# Hole localisation in a symmetric dimer: a model O 1s hole in CO₂

## Two sites, two modes

Represent the oxygen 1s orbitals by equivalent orthonormal sites $A$ and $B$, sharing one hole with hopping $t>0$. Represent the valence polarisation at each site by one harmonic mode, with lowering operator $b_i$ and quantum $w>0$, coupled with real strength $g$ to the hole number $n_i$. Measuring energies from the unrelaxed hole on one site,

$$H=-t\big(|A\rangle\langle B|+|B\rangle\langle A|\big)+\sum_{i=A,B}\big[w\,b_i^\dagger b_i+g\,n_i(b_i+b_i^\dagger)\big].$$

Impose the self-consistent-field restriction that the state is a product of hole and mode factors:

$$(\cos\theta\,|A\rangle+\sin\theta\,|B\rangle)\,|\chi\rangle,\qquad 0\le\theta\le\pi/2.$$

A relative phase would merely multiply the hopping energy by its cosine, so real amplitudes suffice. The hole weights are $q_A=\cos^2\theta$ and $q_B=\sin^2\theta$.

**Predict:** how much relaxation energy does a site with half a hole gain?

Average over the hole and complete the square:

$$w\,b^\dagger b+gq(b+b^\dagger)=w\Big(b+\frac{gq}{w}\Big)^\dagger\Big(b+\frac{gq}{w}\Big)-Rq^2,\qquad R=\frac{g^2}{w}.$$

The lowest eigenvalue is $-Rq^2$. Half a hole gains $R/4$, so the symmetric state recovers $R/2$, against $R$ for a hole on one site.

## The instability

Put $x=\sin2\theta$, so that $q_A^2+q_B^2=1-x^2/2$. Adding the hopping energy $-2t\cos\theta\sin\theta$ gives

$$E(x)=-tx-R+\frac R2x^2,\qquad 0\le x\le1.$$

The symmetric solution, $x=1$, has $E_{\rm sym}=-t-R/2$.

**Predict:** does it become unstable at $R=2t$, where its energy equals that of a hole on one site?

It does so earlier, because the hole can localise partially. At $\theta=\pi/4$ the energy is stationary, with

$$\frac{d^2E}{d\theta^2}=4(t-R).$$

The symmetric solution is therefore **unstable for $R>t$**. The minimum of the parabola, $x=t/R$, then lies inside the allowed interval and gives two mirror-image solutions:

$$E_{\rm loc}=-R-\frac{t^2}{2R},\qquad q_{A,B}=\frac12\Big(1\pm\sqrt{1-t^2/R^2}\Big).$$

They lie $(R-t)^2/(2R)$ below $E_{\rm sym}$. For $R\le t$ the minimum stays at $x=1$.

## Numbers

For the model core hole assume $R=$ 15 eV and $t=$ 0.001 eV. Assume also two larger hoppings for comparison.

**Predict:** which rows localise?

| $t$ (eV) | $E_{\rm sym}$ (eV) | Lowest product energy (eV) | Smaller weight |
|---|---|---|---|
| 0.001 | -7.501 | -15.000 | 1.11 × 10⁻⁹ |
| 10 | -17.500 | -18.333 | 0.127 |
| 20 | -27.500 | -27.500 | 1/2 |

The first two do, the second although $R<2t$.

## The general statement

Replace $-Rq^2$ by any smooth site relaxation energy $f(q)$ and set $q_{A,B}=\tfrac12\pm\delta$. Then

$$E=-2t\sqrt{q_Aq_B}+f(q_A)+f(q_B)=-t+2f(\tfrac12)+\big[2t+f''(\tfrac12)\big]\delta^2+O(\delta^4).$$

Symmetry breaks when $-f''(\tfrac12)>2t$. Our model has $f''=-2R$ at every weight, which returns $R>t$.

## What the broken symmetry means

**Predict:** must every symmetric state lose $R/2$ of relaxation?

At $t=0$, the states with the hole on $A$ or on $B$, each with its own mode relaxed, are ground states of $H$ at $-R$. Their sum is symmetric and has the same energy, but is no product. The loss comes from demanding symmetry and product form together.

The hopping operator has eigenvalues $\pm t$, so the ground energy $E_0$ of $H$ is at least $-R-t$. With the variational principle, for $R>t$,

$$-R-t\le E_0\le E_{\rm loc}.$$

For the model core hole, the localised energy is thus within 0.001 eV of $E_0$, while the symmetric product lies at least 7.499 eV too high.

The hopping $t$ is varied in the figure at fixed $R=$ 15 eV, and the exact $E_0$ lies between the lowest product energy and the bound $-R-t$. The localised solution splits smoothly from the symmetric one as $t$ falls below $R$, well before $E_{\rm sym}$ crosses the energy of a hole on one site at $t=R/2$. As $t\to0$ it meets the lower bound, while the symmetric product stays $R/2$ above it.

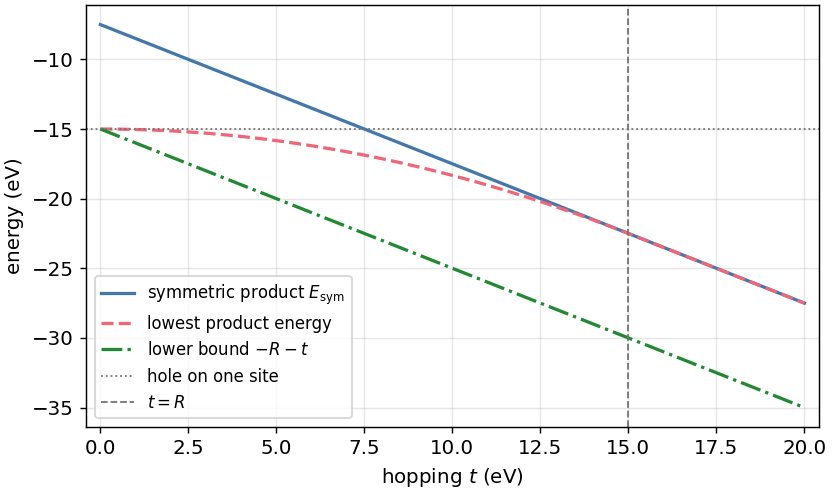

